\section{Microcausality and the Bose quantisation of a spin-0 field}

\subsection{Conventions and premises}

We work in four-dimensional Minkowski space with $\hbar=c=1$. For $x=(t,\mathbf x)$ we write $r=|\mathbf x|$ and $p\cdot x=E_p t-\mathbf p\cdot\mathbf x$, where $E_p=\sqrt{\mathbf p^2+m^2}$ and the mass $m$ is positive. A separation $x$ is spacelike if $|t|<r$ and timelike if $|t|>r$. The Lorentz-invariant measure on the mass shell and its delta function are
\begin{equation}
d\mu(p)=\frac{d^3p}{(2\pi)^3\,2E_p},\qquad
\delta(p,q)=(2\pi)^3\,2E_p\,\delta^3(\mathbf p-\mathbf q),
\label{eq:measure}
\end{equation}
so that $\int d\mu(q)\,\delta(p,q)f(q)=f(p)$. To treat both statistics together we define
\begin{equation}
[A,B]_\sigma=AB-\sigma BA .
\label{eq:bracket}
\end{equation}
For $\sigma=+1$ this is the commutator $[A,B]$, and for $\sigma=-1$ it is the anticommutator $\{A,B\}$. The derivation rests on four premises.

\textbf{P1 (free scalar field).} The field $\phi$ is Hermitian, transforms as a Lorentz scalar and obeys the Klein--Gordon equation $(\partial_t^2-\nabla^2+m^2)\phi=0$. Its expansion in plane waves is
\begin{equation}
\phi(x)=\int d\mu(p)\left[a(p)\,e^{-ip\cdot x}+a^\dagger(p)\,e^{ip\cdot x}\right].
\label{eq:field}
\end{equation}
The operators $a(p)$ carry no spin index, since the quanta have spin 0. Equations for $\phi(x)$ are understood as equations between distributions, that is, after integration with smooth test functions of compact support.

\textbf{P2 (state space).} The states form a Hilbert space with a positive definite inner product. It contains a normalised vacuum $|0\rangle$ with $a(p)|0\rangle=0$ for all $\mathbf p$.

\textbf{P3 (statistics).} The mode operators obey
\begin{align}
[a(p),a^\dagger(q)]_\sigma&=\delta(p,q),
\label{eq:mixed}\\
[a(p),a(q)]_\sigma&=[a^\dagger(p),a^\dagger(q)]_\sigma=0,
\label{eq:like}
\end{align}
with $\sigma=+1$ (Bose quantisation) or $\sigma=-1$ (Fermi quantisation). The sign on the right of \eqref{eq:mixed} is fixed by P2. It gives the one-particle state $\int d\mu(p)f(p)\,a^\dagger(p)|0\rangle$ the squared norm $\int d\mu\,|f|^2$ for either $\sigma$, and the opposite sign would make this norm negative.

\textbf{P4 (microcausality).} There is a sign $\eta=\pm1$ such that
\begin{equation}
[\phi(x),\phi(y)]_\eta=0\qquad\text{for all spacelike }x-y .
\label{eq:micro}
\end{equation}
Either sign makes products of an even number of fields commute when they belong to mutually spacelike regions, because exchanging two such products takes an even number of exchanges of fields. We therefore admit both signs, and we do not presuppose that $\eta$ equals $\sigma$.

We shall show that P1--P4 are compatible if and only if $\sigma=\eta=+1$. The method is to reduce the bracket of two fields to a single function and to evaluate that function in closed form.

\subsection{The bracket of two fields}

Split the field as $\phi=\phi_a+\phi_c$, where $\phi_a$ is the annihilation part of \eqref{eq:field} and $\phi_c=\phi_a^\dagger$ is the creation part. By \eqref{eq:like}, the brackets $[\phi_a(x),\phi_a(y)]_\sigma$ and $[\phi_c(x),\phi_c(y)]_\sigma$ vanish. By \eqref{eq:mixed},
\begin{equation}
[\phi_a(x),\phi_c(y)]_\sigma
=\int d\mu(p)\,d\mu(q)\,\delta(p,q)\,e^{-ip\cdot x+iq\cdot y}
=\Delta_+(x-y),
\label{eq:ac}
\end{equation}
where
\begin{equation}
\Delta_+(x)=\int d\mu(p)\,e^{-ip\cdot x}.
\label{eq:Dplus}
\end{equation}
Since $\sigma^2=1$, the definition \eqref{eq:bracket} gives $[A,B]_\sigma=-\sigma[B,A]_\sigma$. The remaining bracket is therefore $[\phi_c(x),\phi_a(y)]_\sigma=-\sigma\Delta_+(y-x)$. Adding the four terms, we obtain
\begin{equation}
[\phi(x),\phi(y)]_\sigma=\Delta_+(x-y)-\sigma\,\Delta_+(y-x).
\label{eq:master}
\end{equation}
The right side is a multiple of the identity operator, so this bracket has the same value in every state.

The function $\Delta_+$ is also the vacuum two-point function. Indeed $\phi_a|0\rangle=0$ and $\langle0|\phi_c=0$, so that \eqref{eq:ac} yields
\begin{equation}
\langle0|\phi(x)\phi(y)|0\rangle
=\langle0|\phi_a(x)\phi_c(y)|0\rangle=\Delta_+(x-y),
\label{eq:wightman}
\end{equation}
whatever the value of $\sigma$. The statistics thus leaves the two terms of \eqref{eq:master} unchanged and decides whether they are subtracted or added.

\subsection{Evaluation of the two-point function}

The integral \eqref{eq:Dplus} does not converge absolutely. We introduce
\begin{equation}
W(\tau,r)=\int\frac{d^3p}{(2\pi)^3}\,\frac{e^{-E_p\tau}}{2E_p}\,e^{i\mathbf p\cdot\mathbf x},
\qquad \operatorname{Re}\tau>0 .
\label{eq:W}
\end{equation}
This integral converges absolutely, and uniformly on compact subsets of the half-plane $\operatorname{Re}\tau>0$, so $W$ is analytic in $\tau$ there. The Fourier transform of a test function decreases faster than any power, and dominated convergence then gives, in the sense of distributions,
\begin{equation}
\Delta_+(t,\mathbf x)=\lim_{\epsilon\to0^+}W(\epsilon+it,r).
\label{eq:boundary}
\end{equation}
It suffices to calculate $W$ for real $\tau>0$ and to continue the result analytically.

The integral $\int_0^\infty du\,u^{-1/2}e^{-\alpha u-\beta/u}=\sqrt{\pi/\alpha}\,e^{-2\sqrt{\alpha\beta}}$, valid for positive $\alpha$ and $\beta$, becomes with $\alpha=E_p^2$ and $\beta=\tau^2/4$
\begin{equation}
\frac{e^{-E_p\tau}}{2E_p}
=\int_0^\infty\frac{du}{\sqrt{4\pi u}}\,
\exp\!\left[-(\mathbf p^2+m^2)u-\frac{\tau^2}{4u}\right].
\label{eq:subord}
\end{equation}
The square root in $E_p$ has disappeared from the exponent. We insert \eqref{eq:subord} into \eqref{eq:W} and exchange the integrations, as Fubini's theorem allows for an absolutely convergent integral. The momentum integral is a product of three Gaussian integrals,
\begin{equation}
\int\frac{d^3p}{(2\pi)^3}\,e^{-u\mathbf p^2+i\mathbf p\cdot\mathbf x}
=\frac{e^{-r^2/4u}}{(4\pi u)^{3/2}},
\label{eq:gauss}
\end{equation}
and we are left with
\begin{equation}
W(\tau,r)=\int_0^\infty\frac{du}{(4\pi u)^2}\,
\exp\!\left(-m^2u-\frac{s^2}{4u}\right),
\qquad s=\sqrt{r^2+\tau^2}.
\label{eq:proper}
\end{equation}
Now substitute $u=(s/2m)\,e^{w}$. The exponent becomes $-ms\cosh w$, and $du/u^2=(2m/s)\,e^{-w}dw$. In $e^{-w}=\cosh w-\sinh w$ the odd term integrates to zero over the real line, so that
\begin{equation}
W(\tau,r)=\frac{m}{8\pi^2s}\int_{-\infty}^{\infty}dw\,e^{-w}e^{-ms\cosh w}
=\frac{m\,K_1(ms)}{4\pi^2s}.
\label{eq:Wclosed}
\end{equation}
Here $K_1$ is the modified Bessel function of the second kind,
\begin{equation}
K_1(z)=\int_0^\infty dw\,\cosh w\;e^{-z\cosh w},\qquad \operatorname{Re}z>0 .
\label{eq:K1}
\end{equation}
For real $z>0$ the integrand is positive, and hence $K_1(z)>0$.

If $\operatorname{Re}\tau>0$, the number $r^2+\tau^2$ is neither zero nor negative real, since either would require $\tau$ to be purely imaginary. Its principal square root $s$ is therefore analytic in $\tau$ and has a positive real part. Both sides of \eqref{eq:Wclosed} are then analytic in the half-plane and agree on the positive real axis, so by the identity theorem they agree throughout the half-plane.

We can now take the limit \eqref{eq:boundary}, in which $s^2=r^2-t^2+\epsilon^2+2i\epsilon t$. In the spacelike region $s$ tends to the positive number $\rho=\sqrt{r^2-t^2}$, uniformly on compact subsets. There $\Delta_+$ is an ordinary smooth function,
\begin{equation}
\Delta_+(x)=\frac{m\,K_1(m\rho)}{4\pi^2\rho},\qquad |t|<r .
\label{eq:spacelike}
\end{equation}
It depends on $x$ through the invariant $\rho$, which is unchanged by $x\to-x$. We have thus established the two properties on which the theorem depends:
\begin{equation}
\Delta_+(x)=\Delta_+(-x)>0\qquad\text{for spacelike }x .
\label{eq:key}
\end{equation}

In the timelike region the sign of the small imaginary part $2\epsilon t$ selects the root, and $s\to i\lambda\operatorname{sgn}t$ with $\lambda=\sqrt{t^2-r^2}$. The connection formula $K_1(\pm iz)=-\frac{\pi}{2}\left[J_1(z)\mp iY_1(z)\right]$ for $z>0$, in which $J_1$ and $Y_1$ are the Bessel functions of the first and second kind, gives
\begin{equation}
\Delta_+(x)=\frac{m}{8\pi\lambda}\left[Y_1(m\lambda)+i\operatorname{sgn}(t)\,J_1(m\lambda)\right],
\qquad |t|>r .
\label{eq:timelike}
\end{equation}
Inside the light cone $\Delta_+$ therefore has a part that is odd under $x\to-x$.

\subsection{Bose quantisation}

Put $\sigma=+1$ in \eqref{eq:master}. By translation invariance we may place one point at the origin. The two terms cancel at spacelike separation by \eqref{eq:key}, while at timelike separation the odd part of \eqref{eq:timelike} survives:
\begin{equation}
[\phi(x),\phi(0)]=\Delta_+(x)-\Delta_+(-x)=
\begin{cases}
0, & |t|<r,\\[4pt]
i\operatorname{sgn}(t)\,\dfrac{m\,J_1(m\lambda)}{4\pi\lambda}, & |t|>r .
\end{cases}
\label{eq:bose}
\end{equation}
Bose quantisation thus satisfies P4 with $\eta=+1$. The commutator vanishes outside the light cone although the vacuum correlation \eqref{eq:wightman} is strictly positive there.

The same formula contains the canonical commutation relation. Differentiating \eqref{eq:master} with respect to the time component of $y$ and then setting the two times equal, we find
\begin{equation}
[\phi(t,\mathbf x),\partial_t\phi(t,\mathbf y)]
=\int d\mu(p)\,iE_p\left[e^{i\mathbf p\cdot(\mathbf x-\mathbf y)}+e^{-i\mathbf p\cdot(\mathbf x-\mathbf y)}\right]
=i\,\delta^3(\mathbf x-\mathbf y),
\label{eq:canonical}
\end{equation}
because $E_p$ cancels against the measure \eqref{eq:measure} and each exponential supplies half of the delta function.

\subsection{Fermi quantisation}

For $\sigma=-1$ the two terms of \eqref{eq:master} add. At spacelike separation the anticommutator is $2\Delta_+(x)$, and at equal times, where $\rho=r$, it is
\begin{equation}
\{\phi(0,\mathbf x),\phi(0,\mathbf 0)\}=2\Delta_+(0,\mathbf x)
=\frac{m\,K_1(mr)}{2\pi^2r}>0 .
\label{eq:fermi}
\end{equation}
For other spacelike separations $r$ is replaced by $\rho$. Integration with test functions does not remove the effect: for two nonnegative test functions, not identically zero and with mutually spacelike supports, the integrated anticommutator is strictly positive. At timelike separation \eqref{eq:timelike} gives the value $mY_1(m\lambda)/(4\pi\lambda)$.

To find how \eqref{eq:fermi} depends on distance, integrate \eqref{eq:K1} by parts and substitute $\xi=z(\cosh w-1)$:
\begin{equation}
K_1(z)=z\int_0^\infty dw\,\sinh^2\!w\;e^{-z\cosh w}
=e^{-z}\sqrt{\frac{2}{z}}\int_0^\infty d\xi\,e^{-\xi}\sqrt{\xi}\,\sqrt{1+\frac{\xi}{2z}} .
\label{eq:K1xi}
\end{equation}
For positive $\xi$ and $z$ the last square root lies between $1$ and $1+\xi/(4z)$. With $\int_0^\infty e^{-\xi}\xi^{1/2}d\xi=\sqrt\pi/2$ and $\int_0^\infty e^{-\xi}\xi^{3/2}d\xi=3\sqrt\pi/4$, it follows that $K_1(z)$ lies between $\sqrt{\pi/2z}\,e^{-z}$ and $1+3/(8z)$ times that value. Hence, for all $r>0$,
\begin{equation}
\frac{m^2e^{-mr}}{(2\pi mr)^{3/2}}
<2\Delta_+(0,\mathbf x)<
\frac{m^2e^{-mr}}{(2\pi mr)^{3/2}}\left(1+\frac{3}{8mr}\right).
\label{eq:bounds}
\end{equation}
The ratio of the two bounds tends to 1 as $mr\to\infty$. The anticommutator therefore decays as $r^{-3/2}e^{-mr}$, on the scale of the reduced Compton wavelength $1/m$, and it vanishes at no finite distance. The choice $\sigma=\eta=-1$ violates P4.

\subsection{The theorem}

Two combinations with $\eta\neq\sigma$ remain. From \eqref{eq:wightman} and \eqref{eq:key},
\begin{equation}
\langle0|\{\phi(x),\phi(y)\}|0\rangle=2\Delta_+(x-y)>0
\label{eq:noanti}
\end{equation}
at spacelike separation, for either value of $\sigma$. An operator with a nonzero expectation value is not zero, so $\eta=-1$ is excluded for both statistics.

For $\eta=+1$ the vacuum expectation value of \eqref{eq:micro} vanishes for either $\sigma$, and we need another matrix element. Take the two-particle bra $\langle p,q|=\langle0|a(q)a(p)$. Moving the annihilation operators to the right with \eqref{eq:mixed} gives
\begin{equation}
\langle p,q|a^\dagger(k)a^\dagger(l)|0\rangle
=\delta(p,k)\,\delta(q,l)+\sigma\,\delta(q,k)\,\delta(p,l).
\label{eq:overlap}
\end{equation}
The state $\phi(x)\phi(y)|0\rangle$ is the sum of $\phi_c(x)\phi_c(y)|0\rangle$ and a multiple of the vacuum, and the vacuum is orthogonal to $\langle p,q|$. Therefore
\begin{equation}
\langle p,q|\phi(x)\phi(y)|0\rangle
=e^{ip\cdot x+iq\cdot y}+\sigma\,e^{iq\cdot x+ip\cdot y}.
\label{eq:twopart}
\end{equation}
Subtracting the same expression with $x$ and $y$ exchanged, we obtain
\begin{equation}
\langle p,q|[\phi(x),\phi(y)]|0\rangle
=(1-\sigma)\left(e^{ip\cdot x+iq\cdot y}-e^{iq\cdot x+ip\cdot y}\right).
\label{eq:commel}
\end{equation}
For two distinct points at equal times, choose the momenta so that $(\mathbf p-\mathbf q)\cdot(\mathbf x-\mathbf y)=\pi$. The two exponentials then have opposite signs, and \eqref{eq:commel} has modulus $2|1-\sigma|$. The matrix element is continuous in the momenta and the positions, so for $\sigma\neq1$ it stays nonzero after integration with sufficiently narrow wave packets and test functions. A vanishing commutator thus requires $\sigma=+1$.

Equation \eqref{eq:noanti} forces $\eta=+1$, equation \eqref{eq:commel} then forces $\sigma=+1$, and \eqref{eq:bose} shows that this choice satisfies P4. We have proved the following.

\textbf{Theorem.} \emph{A free Hermitian spin-0 field of mass $m>0$ in four-dimensional Minkowski space, with a vacuum in a positive definite Hilbert space and mode operators obeying \eqref{eq:mixed} and \eqref{eq:like}, is microcausal if and only if it is quantised with commutators. The fields then commute at spacelike separation.}

By \eqref{eq:like} with $\sigma=+1$, the state $a^\dagger(p_1)\cdots a^\dagger(p_n)|0\rangle$ is unchanged by any permutation of the momenta. The $n$-particle wave functions are therefore symmetric, and the quanta are bosons.

\subsection{Three extensions}

\paragraph{Intermediate statistics.} Replace P3 by the single relation \eqref{eq:mixed} with a real parameter $-1<\sigma<1$, and drop \eqref{eq:like}. The derivations of \eqref{eq:wightman} and \eqref{eq:overlap} used \eqref{eq:mixed} and the vacuum condition, but neither \eqref{eq:like} nor $\sigma^2=1$. Equations \eqref{eq:noanti} and \eqref{eq:commel} therefore still hold. The first excludes $\eta=-1$ and the second excludes $\eta=+1$, so none of these interpolations between Fermi and Bose statistics makes the field \eqref{eq:field} microcausal.

\paragraph{Bilinear observables.} Weaken P4 to the demand that Hermitian bilinears in the field commute at spacelike separation. Fermi quantisation fails this test as well. Take four distinct points $x_1,\dots,x_4$ at time zero and write $\phi_j=\phi(x_j)$. By \eqref{eq:fermi}, the numbers $C_{jk}=\{\phi_j,\phi_k\}$ are positive for $j\neq k$. The operators
\begin{equation}
O_{jk}=\frac{i}{2}[\phi_j,\phi_k]=i\left(\phi_j\phi_k-\tfrac12C_{jk}\right)
\label{eq:O}
\end{equation}
are Hermitian. The identities $[AB,X]=A[B,X]+[A,X]B$ and $[A,BX]=\{A,B\}X-B\{A,X\}$ give
\begin{equation}
[O_{12},O_{34}]=-\left(C_{23}\,\phi_1\phi_4-C_{24}\,\phi_1\phi_3
+C_{13}\,\phi_4\phi_2-C_{14}\,\phi_3\phi_2\right).
\label{eq:OO}
\end{equation}
Between $\langle p,q|$ and $|0\rangle$, equation \eqref{eq:twopart} with $\sigma=-1$ turns each product $\phi_j\phi_k$ into $u_j(p)u_k(q)-u_k(p)u_j(q)$, where $u_j(p)=e^{-i\mathbf p\cdot\mathbf x_j}$. Plane waves belonging to distinct points are linearly independent functions of $\mathbf p$, so the antisymmetrised products belonging to four different pairs of points are linearly independent too. Their coefficients in \eqref{eq:OO} are nonzero. Hence $O_{12}$ and $O_{34}$ fail to commute, however far the first pair of points lies from the second.

\paragraph{Charged field.} Let $a(p)$ and $b(p)$ annihilate two species of the same mass. Let each obey P3 with the same $\sigma$, and let all $\sigma$-brackets between the species vanish. For complex weights $\kappa_a$ and $\kappa_b$, not both zero, define
\begin{equation}
\psi(x)=\int d\mu(p)\left[\kappa_a\,a(p)\,e^{-ip\cdot x}+\kappa_b\,b^\dagger(p)\,e^{ip\cdot x}\right].
\label{eq:charged}
\end{equation}
The steps that led to \eqref{eq:master}, together with \eqref{eq:key}, give at spacelike separation
\begin{equation}
[\psi(x),\psi^\dagger(y)]_\sigma
=\left(|\kappa_a|^2-\sigma|\kappa_b|^2\right)\Delta_+(x-y).
\label{eq:chargedbracket}
\end{equation}
Since $\Delta_+>0$, this bracket vanishes if and only if $\sigma=+1$ and $|\kappa_a|=|\kappa_b|$. No choice of weights makes the anticommutator vanish. With commutators, the second species, the antiparticle, has to enter the field with a weight of the same modulus as the particle.

\subsection{Illustration: the amplitude mode of a model superconductor}

The amplitude mode of a superconductor is the oscillation of the modulus of its order parameter. Consider a three-dimensional, isotropic model superconductor with gap parameter $\Delta_0$. We assume that the deviation of the modulus from equilibrium is a free Hermitian scalar field, undamped and with the dispersion relation
\begin{equation}
(\hbar\omega)^2=(2\Delta_0)^2+(\hbar vk)^2
\label{eq:dispersion}
\end{equation}
at all wave numbers $k$. We take the assumed values $\Delta_0=1$~meV and $v=100$~km/s, so the numbers below are properties of this model. Its mass gap is $2\Delta_0=2.0$~meV.

Dividing \eqref{eq:dispersion} by $(\hbar v)^2$ gives $(\omega/v)^2=k^2+\ell^{-2}$, with
\begin{equation}
\ell=\frac{\hbar v}{2\Delta_0}=32.9\ \mathrm{nm}.
\label{eq:ell}
\end{equation}
This is the Klein--Gordon dispersion relation, and the preceding formulas apply with $m\to1/\ell$ and $t\to vt$. Premise P4 is imposed outside the cone $r=v|t|$. With the normalisation \eqref{eq:field}, $\phi$ has the dimension of an inverse length. We therefore define the pure numbers $\mathcal B=-i\ell^2[\phi(x),\phi(0)]$ for Bose quantisation and $\mathcal F=\ell^2\{\phi(x),\phi(0)\}$ for Fermi quantisation. In terms of $z=\sqrt{|r^2-v^2t^2|}/\ell$, and for $t\ge0$, they are
\begin{equation}
\begin{aligned}
\mathcal B&=0, & \mathcal F&=\frac{K_1(z)}{2\pi^2z} && (vt<r),\\
\mathcal B&=\frac{J_1(z)}{4\pi z}, & \mathcal F&=\frac{Y_1(z)}{4\pi z} && (vt>r).
\end{aligned}
\label{eq:BF}
\end{equation}

Take two points a distance $r=100$~nm apart. The cone from one reaches the other after $r/v=1$~ps. The table gives the two brackets at equal times, at a time before this arrival and at a time after it.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ps) & position & $z$ & $10^3\,\mathcal B$ & $10^3\,\mathcal F$\\
\hline
0 & outside the cone & 3.04 & 0 & 0.639\\
0.6 & outside the cone & 2.43 & 0 & 1.68\\
1.25 & inside the cone & 2.28 & 19.0 & 1.46\\
\hline
\end{tabular}
\end{center}

At equal times each of the two terms in \eqref{eq:master} has the value $10^3\ell^2\Delta_+=0.320$. With Bose quantisation they cancel, and the commutator remains zero until the cone arrives. With Fermi quantisation they add to $10^3\mathcal F=0.639$, which lies between the bounds $0.574$ and $0.645$ given by \eqref{eq:bounds}. Two distinct points at equal times lie outside the cone for every finite limiting speed, so this violation persists if P4 is imposed with the speed of light in place of $v$. Microcausality requires the quanta of the model's amplitude mode to be bosons.

The Fermi anticommutator falls steeply beyond $r=\ell$ but stays positive at every distance, whereas the Bose commutator is zero throughout. The figure shows $\mathcal F$ at equal times against $r$ on logarithmic axes, for $\ell=32.9$~nm, together with the two bounds \eqref{eq:bounds}. The bounds close in on the exact curve as $r$ grows, so the violation of P4 decays as $r^{-3/2}e^{-r/\ell}$.

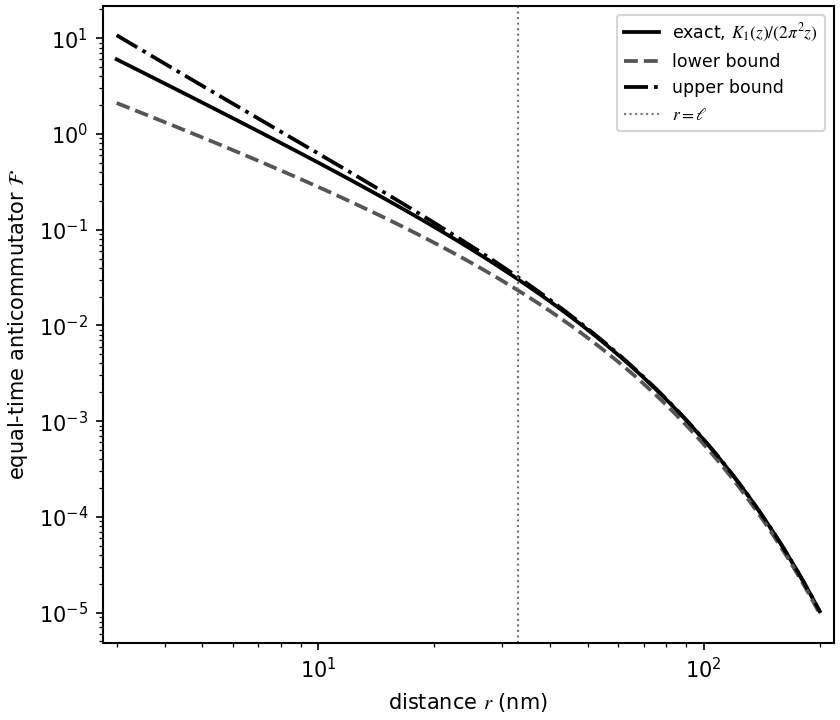

